\section*{Interlayer regrowth beneath an oxygen-permeable film}

A flat stack consists of O$_2$ gas, an oxide cap of thickness $h$, an SiO$_2$ interlayer of thickness $x$, and silicon. Oxygen crosses both oxides as dissolved molecules and reacts at the silicon surface, where it forms new SiO$_2$. The aim is to find $x(t)$ when the interlayer starts at thickness $x_0$.

The following conventions hold in every problem. The flux $J$ counts O$_2$ molecules per area and time and is positive toward the silicon. The diffusivities are $D$ in SiO$_2$ and $D_h$ in the cap. Temperature, gas pressure and all material parameters are constant. At each instant the transport is steady: the same $J$ crosses every plane between the gas and the silicon. Each problem ends with a pause for a prediction. Write yours down before you read the solution.

\section*{Problem 1: Two oxides, one gas}

The gas is ideal, with pressure $p$ and temperature $T$. By Henry's law, an oxide in equilibrium with it dissolves a concentration proportional to the number density of the gas. The factor is $s$ for SiO$_2$ and $s_h$ for the cap. Find the equilibrium concentration $C$ in SiO$_2$, the concentration $u_0$ in the cap just below the gas, and the relation between the concentrations $u_1$ and $c_1$ on the cap side and the SiO$_2$ side of their common interface. Local equilibrium holds at both boundaries.

\paragraph{Pause and predict.} Is the concentration continuous where the two oxides meet?

\subsection*{Solution}

The number density of an ideal gas is $p/(k_{\mathrm B}T)$. Henry's law therefore gives
\begin{equation}
C=\frac{s\,p}{k_{\mathrm B}T},\qquad u_0=\frac{s_h\,p}{k_{\mathrm B}T}=KC,\qquad K=\frac{s_h}{s}.
\end{equation}
The number $K$ is the cap-to-SiO$_2$ solubility ratio.

At the buried interface there is no gas, but local equilibrium means that the O$_2$ on both sides has the same chemical potential. Let $p_1$ be the pressure of a gas with that chemical potential. Each side then holds the concentration that it would have in contact with this gas:
\begin{equation}
u_1=\frac{s_h\,p_1}{k_{\mathrm B}T},\qquad c_1=\frac{s\,p_1}{k_{\mathrm B}T},\qquad u_1=Kc_1 .
\end{equation}
The concentration jumps by the factor $K$, and it is continuous if $K=1$. The quantity that is continuous for any $K$ is the concentration divided by the solubility factor of its own layer.

\section*{Problem 2: The cap in the language of SiO$_2$}

Express the flux through the cap by $C$ and $c_1$, so that no cap concentration remains.

\paragraph{Pause and predict.} Suppose that the solubility of the cap doubles while $C$, $c_1$ and $D_h$ stay fixed. What happens to the flux?

\subsection*{Solution}

In the steady state the flux is the same at every depth of the cap. Fick's law with a constant $D_h$ then requires a constant concentration gradient, so the profile is a straight line from $u_0$ to $u_1$:
\begin{equation}
J=D_h\,\frac{u_0-u_1}{h}.
\end{equation}
Insert $u_0=KC$ and $u_1=Kc_1$ from Problem 1:
\begin{equation}
J=\frac{KD_h}{h}\,(C-c_1)=\frac{C-c_1}{R_h},\qquad R_h=\frac{h}{KD_h}.
\end{equation}
Doubling the solubility doubles $K$ and hence the flux. The cap acts through the product $KD_h$, which is its permeability measured against the solubility of SiO$_2$. The quantity $R_h$ is a resistance to transport, with the unit of time per length.

\section*{Problem 3: Three resistances in series}

Let $c_2$ be the O$_2$ concentration in SiO$_2$ at the silicon surface. The reaction there is of first order and consumes $kc_2$ molecules per area and time, where $k$ is the interface rate constant. Find $J$, $c_1$ and $c_2$ for a given $x$.

\paragraph{Pause and predict.} You have one resistance already. What are the other two, and how do they combine?

\subsection*{Solution}

The argument of Problem 2 also applies to the interlayer and gives a straight profile there. The three steps carry the same flux:
\begin{equation}
J=\frac{C-c_1}{R_h},\qquad J=\frac{D}{x}(c_1-c_2),\qquad J=kc_2 .
\end{equation}
Solve each relation for its concentration difference:
\begin{equation}
C-c_1=JR_h,\qquad c_1-c_2=J\frac{x}{D},\qquad c_2=\frac{J}{k}.
\end{equation}
On addition the unknown concentrations cancel on the left, and $C$ remains. The resistances add:
\begin{equation}
J=\frac{C}{r},\qquad r=R_h+\frac{x}{D}+R_k,\qquad R_k=\frac1k .
\end{equation}
Going back to the single steps, we find the concentrations
\begin{equation}
c_2=\frac{R_k}{r}\,C,\qquad c_1=\frac{R_k+x/D}{r}\,C .
\end{equation}
Each step takes a share of the total drop $C$ equal to its share of the total resistance. If $R_h$ grows without bound at fixed $x$, both $c_1$ and $c_2$ tend to zero, because the whole drop then falls across the cap.

\section*{Problem 4: From flux to growth law}

Let $N$ be the number of O$_2$ molecules built into a unit volume of grown oxide. Every molecule that reaches the silicon is built in. Derive the relation between $x$ and $t$, with $x=x_0$ at $t=0$.

\paragraph{Pause and predict.} Does growth speed up, slow down or stay steady as $x$ increases? Which term of $r$ tells you?

\subsection*{Solution}

In a time $dt$ the reaction uses $J\,dt$ molecules per area. They form a layer of thickness $dx$ that contains $N\,dx$ molecules per area. Hence
\begin{equation}
\frac{dx}{dt}=\frac{J}{N}=\frac{C}{N}\,\frac{1}{R_h+R_k+x/D}.
\end{equation}
The term $x/D$ rises with $x$, so growth slows down. Separate the variables and integrate from the initial state:
\begin{equation}
\int_{x_0}^{x}\left(R_h+R_k+\frac{y}{D}\right)dy=\frac{C}{N}\,t .
\end{equation}
The integral gives
\begin{equation}
(R_h+R_k)(x-x_0)+\frac{x^2-x_0^2}{2D}=\frac{C}{N}\,t .
\end{equation}
Multiplication by $2D$ produces the linear-parabolic law:
\begin{equation}
x^2-x_0^2+A(x-x_0)=Bt,
\end{equation}
\begin{equation}
A=2D\left[\frac1k+\frac{h}{KD_h}\right],\qquad B=\frac{2DC}{N}.
\end{equation}
The unit of $A$ is a length, and that of $B$ is an area per time. The cap enters $A$ and leaves $B$ untouched. The pressure does the reverse: Henry's law makes $B$ proportional to $p$, while $A$ does not contain $p$. For given $x_0$ and $T$, the thickness therefore depends on pressure and time through the product $pt$. A tenth of the pressure needs ten times the time for the same regrowth.

\section*{Problem 5: Early growth, late growth and the lag}

Solve the law for $x(t)$. Find the initial growth rate and the behaviour at long times. Then compare a capped interlayer with a bare one ($h=0$) that has the same $x_0$, $D$, $k$, $C$ and $N$.

\paragraph{Pause and predict.} After a very long time, does the difference in thickness between the bare and the capped interlayer vanish, grow without bound or approach a constant?

\subsection*{Solution}

Add $x_0^2+Ax_0+A^2/4$ to both sides of the law. This completes the square:
\begin{equation}
\left(x+\frac A2\right)^2=\left(x_0+\frac A2\right)^2+Bt .
\end{equation}
Since $x+A/2$ is positive, the positive root applies:
\begin{equation}
x(t)=-\frac A2+\sqrt{\left(x_0+\frac A2\right)^2+Bt}.
\end{equation}
Differentiating the law itself gives $(2x+A)\,dx/dt=B$. The initial rate is therefore
\begin{equation}
\left.\frac{dx}{dt}\right|_{t=0}=\frac{B}{A+2x_0}.
\end{equation}
For long times, write $P=(x_0+A/2)^2$ and use
\begin{equation}
\sqrt{P+Bt}-\sqrt{Bt}=\frac{P}{\sqrt{P+Bt}+\sqrt{Bt}}\;\longrightarrow\;0 .
\end{equation}
It follows that
\begin{equation}
x(t)-\sqrt{Bt}\;\longrightarrow\;-\frac A2 .
\end{equation}
The leading term $\sqrt{Bt}$ is the same with and without a cap. The constant term differs. With $A_0=2D/k$ for the bare interlayer,
\begin{equation}
x_{\mathrm{bare}}-x_{\mathrm{capped}}\;\longrightarrow\;\frac{A-A_0}{2}=\ell,\qquad \ell=\frac{D}{KD_h}\,h .
\end{equation}
The difference approaches the constant $\ell$. This length has a direct meaning. An SiO$_2$ layer of thickness $\ell$ has the resistance $\ell/D=R_h$, so $\ell$ is the SiO$_2$ thickness that hinders O$_2$ as much as the cap does.

\section*{Problem 6: What does steady transport leave out?}

As $x$ grows, the straight concentration profiles change, and with them the amount of O$_2$ dissolved in the stack. The gas must supply that change in addition to the O$_2$ that reacts. Find the extra supply as a fraction $f$ of the reaction flux, using the steady profiles of Problem 3.

\paragraph{Pause and predict.} To which ratio of two concentrations do you expect $f$ to be proportional?

\subsection*{Solution}

The dissolved amount per area is the mean concentration times the thickness, summed over both layers:
\begin{equation}
S(x)=\frac h2\,K(C+c_1)+\frac x2\,(c_1+c_2).
\end{equation}
It changes at the rate $(dS/dx)(dx/dt)$, and $dx/dt=J/N$. The extra supply divided by $J$ is thus
\begin{equation}
f=\frac1N\frac{dS}{dx}.
\end{equation}
Take the cap first. From $c_1=C(1-R_h/r)$ and $dr/dx=1/D$,
\begin{equation}
\frac{dc_1}{dx}=\frac{C R_h}{D r^2},\qquad \frac{hK}{2}\frac{dc_1}{dx}=\frac{C}{2r^2}\,\frac{h^2}{DD_h},
\end{equation}
where $KR_h=h/D_h$ was used. For the interlayer, set $q=x/D$ and $R=R_h+R_k$, so that $r=q+R$. Its dissolved amount is $CD\,(q^2+2qR_k)/(2r)$, and the derivative is
\begin{equation}
\frac{C}{2r^2}\left[2(q+R_k)(q+R)-q^2-2qR_k\right]=\frac{C}{2r^2}\left[q^2+2qR+2RR_k\right].
\end{equation}
The last bracket equals $r^2-R^2+2RR_k$. Because $R=R_h+R_k$, this is $r^2+R_k^2-R_h^2$. The sum of both layers gives
\begin{equation}
f=\frac{C}{2N}\left[1+\frac{R_k^2-R_h^2+h^2/(DD_h)}{r^2}\right].
\end{equation}
The square bracket contains neither $C$ nor $N$. For a given value of the bracket, $f$ is therefore proportional to $C/N$, the equilibrium concentration in SiO$_2$ over the concentration of O$_2$ bound in the grown oxide. As $r$ rises with $x$ and the numerator is constant, $f$ changes in one direction during growth. Its values at the start and the end of an anneal therefore enclose all values in between.

\section*{Problem 7: A 5 nm ZrO$_2$ cap on silicon at 900 K}

Apply the law to a model of ZrO$_2$ on Si. The cap is 5 nm thick, and the stack is held at 900 K in O$_2$ at 100000 Pa. The initial interlayer thickness and all transport parameters are assumed values, listed below. The results belong to this model.

\begin{center}
\begin{tabular}{lll}
Assumed parameter & Value & Unit\\
\hline
initial interlayer $x_0$ & 0.8 & nm\\
diffusivity in SiO$_2$, $D$ & 5000 & nm$^2$/s\\
diffusivity in the cap, $D_h$ & 1000 & nm$^2$/s\\
interface rate constant $k$ & 100 & nm/s\\
solubility factor of SiO$_2$, $s$ & 0.006 & 1\\
solubility factor of the cap, $s_h$ & 0.0015 & 1\\
O$_2$ per volume of oxide, $N$ & 22 & nm$^{-3}$
\end{tabular}
\end{center}

Find (a) the resistances, $A$ and $B$, (b) the interlayer thickness after 600 s, 3600 s and 14400 s, with and without the cap, (c) the time that adds 0.3 nm, and (d) the fraction $f$.

\paragraph{Pause and predict.} Rank the three resistances at the start. Will the growth curve look more like a straight line or more like a square root?

\subsection*{Solution}

\textbf{(a)} Henry's law gives $C=$ 4.83 × 10¹⁶ cm$^{-3}$, and the solubility ratio is $K=$ 0.250. The resistances at the start are

\begin{center}
\begin{tabular}{lll}
Step & Resistance (s/nm) & Share (\%)\\
\hline
cap, $h/(KD_h)$ & 0.0200 & 66.3\\
reaction, $1/k$ & 0.0100 & 33.2\\
interlayer, $x_0/D$ & 1.60 × 10⁻⁴ & 0.5
\end{tabular}
\end{center}

The cap has the largest resistance and the interlayer the smallest. The cap is equivalent to $\ell=$ 100 nm of SiO$_2$. The constants of the law are $A=$ 300 nm and $B=$ 0.0219 nm$^2$/s. Without the cap, $A$ drops to $A_0=$ 100 nm, and $B$ stays the same.

\textbf{(b)} The root found in Problem 5 gives the thicknesses:

\begin{center}
\begin{tabular}{lll}
Time (s) & Capped $x$ (nm) & Bare $x$ (nm)\\
\hline
600 & 0.844 & 0.929\\
3600 & 1.062 & 1.572\\
14400 & 1.844 & 3.821
\end{tabular}
\end{center}

To judge the shape of the curve, continue the initial rate $B/(A+2x_0)$ for 3600 s. This straight line adds 0.2620 nm, and the full law adds 0.2618 nm. The two agree to within one percent, so the capped growth is close to linear over this time. The reason lies in the table of resistances: the part that depends on $x$ is the smallest.

The root found in Problem 5 is plotted as the added thickness $x-x_0$ on logarithmic axes, far beyond the times of the table, for the bare interlayer and for the one under the 5 nm cap. The temperature is 900 K, the pressure is 100000 Pa, and the other parameters keep their assumed values. Both curves begin as straight lines of linear growth, with the capped one lower, and later bend toward the common $\sqrt{Bt}$, the bare one first.

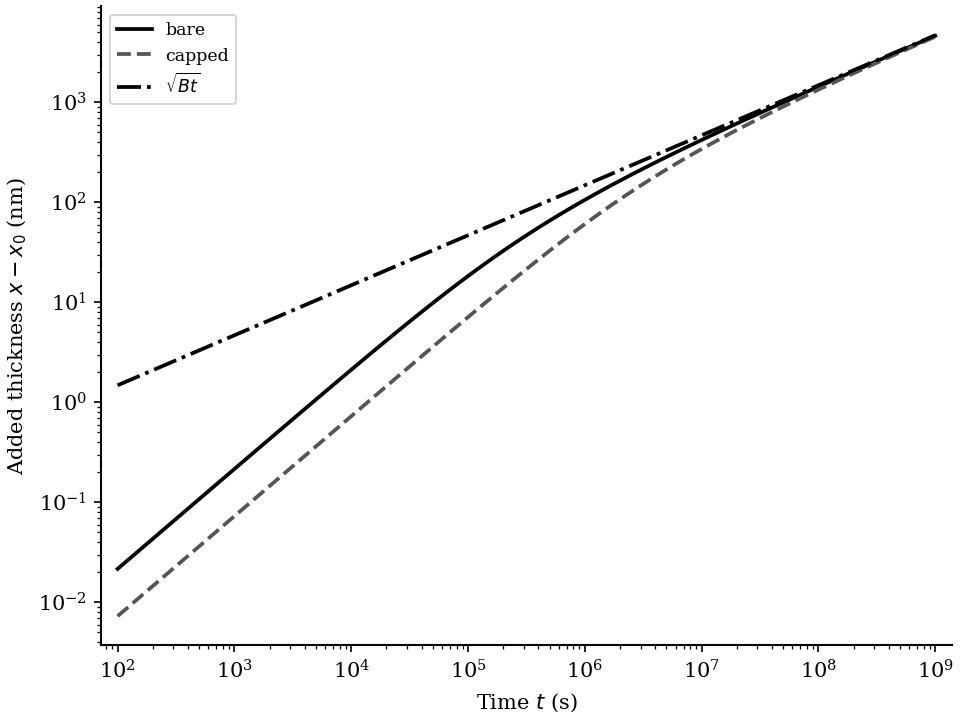

\textbf{(c)} Put $x=x_0+\Delta$ into the law and solve for the time:
\begin{equation}
t=\frac{\Delta\,(2x_0+\Delta+A)}{B}.
\end{equation}
For $\Delta=$ 0.3 nm the capped stack needs 4126 s and the bare one 1393 s. The cap lengthens the time by the factor 2.96.

\textbf{(d)} The extra supply for the dissolved O$_2$ is $f=$ 7.42 × 10⁻⁷ at the start and $f=$ 7.46 × 10⁻⁷ after 14400 s under the cap. By the one-way change shown in Problem 6, $f$ stays between these two values throughout. In this model the steady profiles thus ask the gas for less than one extra molecule per million that react, which supports the use of a single flux $J$ for all three steps.